> **Statement.** A coherent film of uniform thickness $h$ lies on a thick substrate. Film and substrate share Young's modulus $E$ and Poisson ratio $\nu$. The film carries the in-plane stress $\sigma_0$, its surface energy is $\gamma$, and its wetting energy is $W(h)=S\,e^{-h/d}$ with $S,d>0$. The flat film is linearly unstable for
> $$h>h_c=d\,\ln\frac{4\gamma S}{d^2L^2},\qquad L=\frac{2(1-\nu^2)\sigma_0^2}{E}.$$
> If the logarithm is zero or negative, no thickness $h>0$ is stabilized.

## Comments on the terms

**"Stress $\sigma_0$".** The flat film has $\sigma_{xx}=\sigma_{yy}=\sigma_0$ and $\sigma_{zz}=0$, with $z$ pointing out of the film. Tension is positive. The substrate under the flat film is free of stress. Since $\sigma_0$ enters squared, compression and tension give the same threshold.

**"Wetting energy".** $W$ is counted per unit projected area, and $\gamma$ per unit true area. A flat film then has the energy $\gamma+S\,e^{-h/d}$ per area, apart from elastic energy and constants. What resists a ripple is the curvature of $W$,
$$W''(h)=\frac{S}{d^2}\,e^{-h/d}>0,$$
and not its slope: a uniform slope $W'$ shifts the chemical potential equally everywhere.

**"Linearly unstable".** The test profile is $h(x)=\bar h+\varepsilon\cos kx$ with $k>0$, $k\varepsilon\ll1$, $\varepsilon\ll d$ and $\varepsilon<\bar h$. The film extends without lateral limit, so every $k>0$ is admitted. Deposition is off, so $\bar h$ is constant; below, $W''$ means $W''(\bar h)$. Because the stress is equibiaxial and the elasticity isotropic, a ripple along any other in-plane direction gives the same result.

## First derivation: stress at the surface and surface diffusion

**The boundary condition hides a shear load.** Let $\tau_{ij}$ be the stress added by the ripple. The surface normal is $(-h',1)$ to first order. Zero traction on the true surface requires, at first order,
$$\tau_{xz}=\sigma_0h'=-\sigma_0k\varepsilon\sin kx,\qquad \tau_{zz}=0,$$
and both conditions may be imposed on the mean plane, which is taken as $z=0$ in this derivation.

**Why a half-space suffices.** The added displacement and traction are continuous across the coherent interface. With equal moduli on both sides, the added field therefore obeys one set of equations throughout $z<0$. The interface depth does not enter.

**Solving for the added stress.** In plane strain take an Airy function $\phi$ with
$$\tau_{xx}=\partial_z^2\phi,\quad \tau_{zz}=\partial_x^2\phi,\quad \tau_{xz}=-\partial_x\partial_z\phi .$$
The biharmonic solutions that decay downward and vary as $\cos kx$ are $(A+Bz)e^{kz}\cos kx$. The condition $\tau_{zz}=0$ at $z=0$ gives $A=0$. The shear at the surface is then $Bk\sin kx$, so $B=-\sigma_0\varepsilon$. Hence
$$\phi=-\sigma_0\varepsilon\,z\,e^{kz}\cos kx,\qquad \tau_{xx}\big|_{z=0}=-2\sigma_0k\varepsilon\cos kx .$$
The stress magnitude falls at crests and rises in troughs.

**The biaxial energy density.** At the surface the strain energy density is
$$U=\frac{\sigma_{xx}^2+\sigma_{yy}^2-2\nu\sigma_{xx}\sigma_{yy}}{2E}.$$
The ripple adds no strain along $y$, so $\tau_{yy}=\nu\tau_{xx}$ there. To first order,
$$\delta U=\frac{\sigma_0(1-\nu)(\tau_{xx}+\tau_{yy})}{E}
=\frac{(1-\nu^2)\sigma_0}{E}\,\tau_{xx}=-Lk\varepsilon\cos kx .$$
This is where the factor $1-\nu^2$ arises, although the flat film is biaxially stressed.

**From energy density to chemical potential.** Add a thin coherent layer $\delta h$ to the surface. The displacement field already minimizes the elastic energy, so its readjustment costs nothing at first order, and the elastic energy changes by $U\,\delta h$ per area. With atomic volume $\Omega$ and the capillary and wetting terms,
$$\frac{\mu}{\Omega}=U-\gamma h''+W'(h).$$
Its part linear in $\varepsilon$ is
$$\frac{\delta\mu}{\Omega}=\lambda(k)\,\varepsilon\cos kx,\qquad
\lambda(k)=\gamma k^2-Lk+W'' .$$

**The growth rate.** For surface diffusion with a constant mobility factor $M>0$,
$$\partial_th=M\,\partial_x^2(\mu/\Omega).$$
A ripple then evolves as $\varepsilon\propto e^{st}$ with
$$s(k)=-Mk^2\lambda(k)=M\left(Lk^3-\gamma k^4-W''k^2\right).$$
Some ripple grows if and only if $\lambda(k)<0$ for some $k>0$. The equation $\lambda=0$ has the roots
$$k_\pm=\frac{L\pm\sqrt{L^2-4\gamma W''}}{2\gamma}.$$
For $L^2>4\gamma W''$ both are real, positive and distinct, and the ripples between them grow. For $L^2\le4\gamma W''$ no ripple grows. Inserting $W''$ gives
$$L^2>\frac{4\gamma S}{d^2}e^{-h/d}
\quad\Longleftrightarrow\quad
e^{h/d}>\frac{4\gamma S}{d^2L^2}
\quad\Longleftrightarrow\quad h>h_c .$$

## Second derivation: energy of the whole film

This derivation computes the free energy of a rippled film to order $\varepsilon^2$. It uses neither the Airy function nor a diffusion law.

**Where the driving force sits.** Put the film–substrate interface at $z=0$. Let $u$ be the displacement measured from the coherent flat state, and $e_{ij}$ its strain. The elastic energy density is $U_0+\sigma_0\,\partial_xu_x+\tfrac12C_{ijkl}e_{ij}e_{kl}$ in the film, where $U_0$ is that of the flat film, and $\tfrac12C_{ijkl}e_{ij}e_{kl}$ in the substrate. The $U_0$ term multiplies the film volume, which is fixed. Over one period, the term linear in $u$ becomes
$$\sigma_0\int dx\int_0^{h(x)}\partial_xu_x\,dz
=-\int \sigma_0h'(x)\,u_x(x,h(x))\,dx$$
by Leibniz's rule and periodicity. The flat interface adds nothing, since the lower limit is constant. Since $u$ is of order $\varepsilon$, replacing $h(x)$ by $\bar h$ in its argument changes the energy at order $\varepsilon^3$. The ripple thus acts as a tangential force per area $f=\sigma_0h'$ on a half-space.

**Half of the work remains stored.** The elastic energy to be minimized is
$$-\int f\,u_x\,dx+\int\tfrac12C_{ijkl}e_{ij}e_{kl}\,dx\,dz .$$
At equilibrium, Clapeyron's theorem makes the second term $\tfrac12\int f u_x\,dx$. The minimum is therefore $-\tfrac12\int f u_x\,dx$.

**Surface displacement from line forces.** A tangential line force $P$ per unit length, acting along $+x$ at the origin of the surface, produces the radial stress
$$\sigma_{rr}=-\frac{2P\cos\theta}{\pi r},$$
with $\theta$ measured from $+x$ into the solid and the other in-plane polar components zero. It balances the load, because $\int_0^\pi\sigma_{rr}\cos\theta\,r\,d\theta=-P$. On the surface this means $\sigma_{xx}=-2P/(\pi x)$ on both sides of the line. With $\sigma_{zz}=0$ and plane strain,
$$\partial_xu_x=-\frac{2(1-\nu^2)}{\pi E}\,\frac{P}{x}.$$
Superpose such lines with strength $f(x')\,dx'$, where $f=f_0\sin kx'$. With $x'=x-\xi$ the principal-value integral is
$$\int_{-\infty}^{\infty}\frac{\sin k(x-\xi)}{\xi}\,d\xi=-\cos kx\int_{-\infty}^{\infty}\frac{\sin k\xi}{\xi}\,d\xi=-\pi\cos kx,$$
because the part with $\cos k\xi/\xi$ is odd. Integrating the resulting strain over $x$ gives
$$u_x=\frac{2(1-\nu^2)}{Ek}\,f .$$
An added constant displacement does no work, since $f$ averages to zero.

**The three energies.** For the ripple, $f_0=-\sigma_0k\varepsilon$. Averages over one period give, per projected area,

| Contribution | Change at order $\varepsilon^2$ |
|---|---|
| elastic, $-\tfrac12\langle f u_x\rangle$ | $-\tfrac14Lk\varepsilon^2$ |
| surface, $\tfrac12\gamma\langle h'^2\rangle$ | $+\tfrac14\gamma k^2\varepsilon^2$ |
| wetting, $\tfrac12W''\langle(h-\bar h)^2\rangle$ | $+\tfrac14W''\varepsilon^2$ |

**Completing the square.** The sum is
$$\Delta F=\frac{\varepsilon^2}{4}\left[\gamma\left(k-\frac{L}{2\gamma}\right)^2+W''-\frac{L^2}{4\gamma}\right].$$
Different Fourier modes do not mix at this order, by translation symmetry. The flat film therefore has a ripple that lowers its energy if and only if $W''<L^2/(4\gamma)$. Solving $S\,e^{-h/d}/d^2<L^2/(4\gamma)$ for $h$ gives $h>h_c$ again.

**From lower energy to growth.** Let each amplitude obey $\dot\varepsilon=-m_k\,\partial\Delta F/\partial\varepsilon$ with $m_k>0$. The modes that lower the energy are then those that grow. The value of $m_k$ affects their speed but not the threshold.

## What each derivation assumes

**Shared premises.** Both use small slopes, linear isotropic elasticity with equal moduli, a coherent interface, a thick substrate, constant isotropic $\gamma$, no separate surface stress, and the stated form of $W$. Both hold the mean thickness fixed.

**First derivation.** It also assumes local equilibrium at the surface and transport by surface diffusion with constant positive mobility. In return it yields the growth rate $s(k)$.

**Second derivation.** It assumes that the elastic field minimizes the energy at each surface shape. The energy criterion needs no transport law; the step to growth needs $m_k>0$. It yields no rate until $m_k$ is specified.

## Comments on using the result

**A model for Si$_{1-x}$Ge$_x$ on Si(001).** Take $x=$ 0.3. The compiled values for silicon (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The Voigt averages
$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5}$$
turn them into isotropic moduli through
$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)}.$$
This gives $E=$ 166 GPa and $\nu=$ 0.218, which the model assigns to the film as well.

The in-plane misfit strain is modelled as $e_m=-bx$ with an assumed $b=$ 0.04. Further assumed parameters are $\gamma=$ 1.2 J/m², $S=$ 0.05 J/m² and $d=$ 0.3 nm. Then:

- $\sigma_0=Ee_m/(1-\nu)=$ −2.54 GPa, a compression;
- $L=$ 7.43 × 10⁷ J/m³;
- $h_c=$ 1.85 nm.

These are results of the model.

**The ripple at threshold.** At $h=h_c$ the function $\lambda(k)$ touches zero at $k_c=L/(2\gamma)$. The marginal wavelength is $2\pi/k_c=4\pi\gamma/L$, here 203 nm. It contains neither $S$ nor $d$: the wetting energy sets the thickness at which the instability begins, but not this wavelength.

**Above threshold.** At $h=h_c+d$, $W''$ has fallen to $1/e$ of its threshold value. The unstable band is then
$$1-\sqrt{1-e^{-1}}<\frac{k}{k_c}<1+\sqrt{1-e^{-1}},$$
or from 0.205 to 1.80. For surface diffusion, setting $s'(k)=0$ gives the fastest ripple
$$k_f=\frac{3L+\sqrt{9L^2-32\gamma W''}}{8\gamma}.$$
It equals $k_c$ at threshold and tends to $3L/(4\gamma)$ as $W''\to0$.

**How misfit moves the threshold.** Since $L\propto e_m^2$, the logarithm contains $e_m^{-4}$. Doubling $|e_m|$ at fixed $\gamma$, $S$ and $d$ lowers $h_c$ by $4d\ln2$, which is 0.832 nm here and leaves 1.02 nm.

**Where the logarithm vanishes.** This happens at $L=2\sqrt{\gamma S}/d$. In terms of misfit,
$$|e_m|=\left[\frac{(1-\nu)\sqrt{\gamma S}}{E(1+\nu)d}\right]^{1/2},$$
or 5.63 % for the model parameters. At or above this misfit, $W''(h)<L^2/(4\gamma)$ for every $h>0$.

The threshold thickness $h_c$ is plotted against the misfit magnitude $|e_m|$, with $E=$ 166 GPa, $\nu=$ 0.218, $\gamma=$ 1.2 J/m², $S=$ 0.05 J/m² and $d=$ 0.3 nm held fixed; it is drawn as zero where the logarithm is negative. Flat films above the curve are unstable, and those below it are stable. The stable range shrinks as the misfit grows, from 1.85 nm for the model alloy to nothing at 5.63 %.

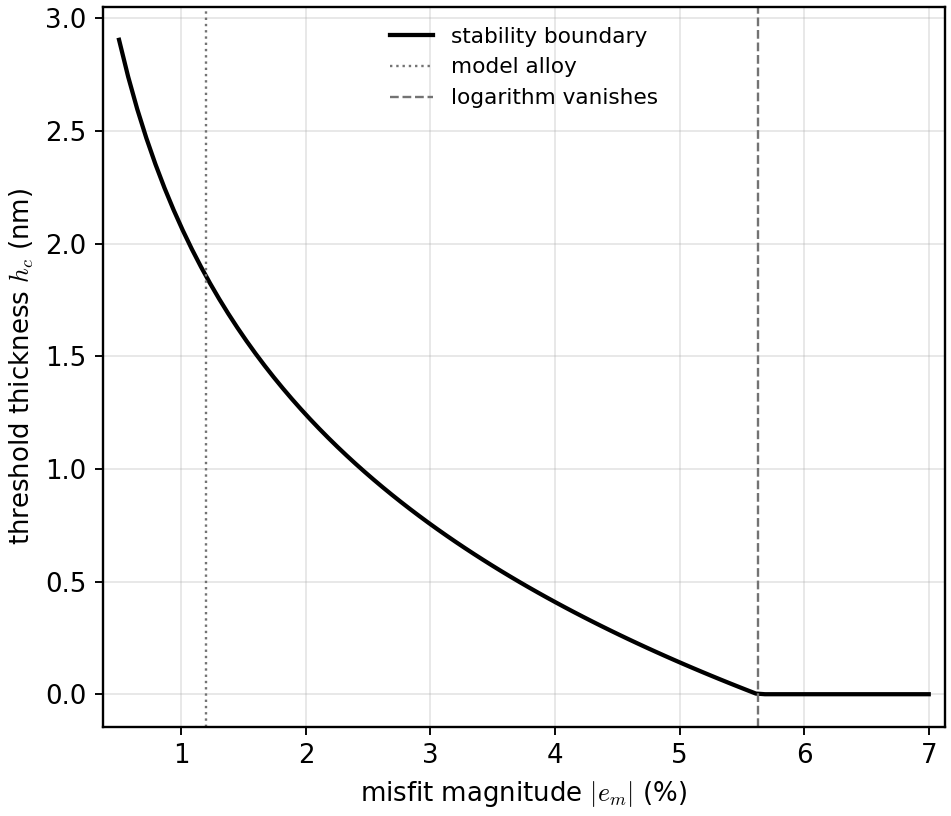

**If wetting energy is counted per true area.** The surface term then contains $\gamma+w$ instead of $\gamma$, where $w=S\,e^{-h/d}$. The instability condition becomes $4w(\gamma+w)<d^2L^2$, with the threshold
$$h_c'=d\ln\frac{S}{w_*},\qquad w_*=\frac{\sqrt{\gamma^2+d^2L^2}-\gamma}{2}.$$
Because $4\gamma w_*<d^2L^2$, this threshold is higher than $h_c$. The model's shift is 2.59 × 10⁻⁵ nm. The convention for $W$ therefore belongs to the statement of the result.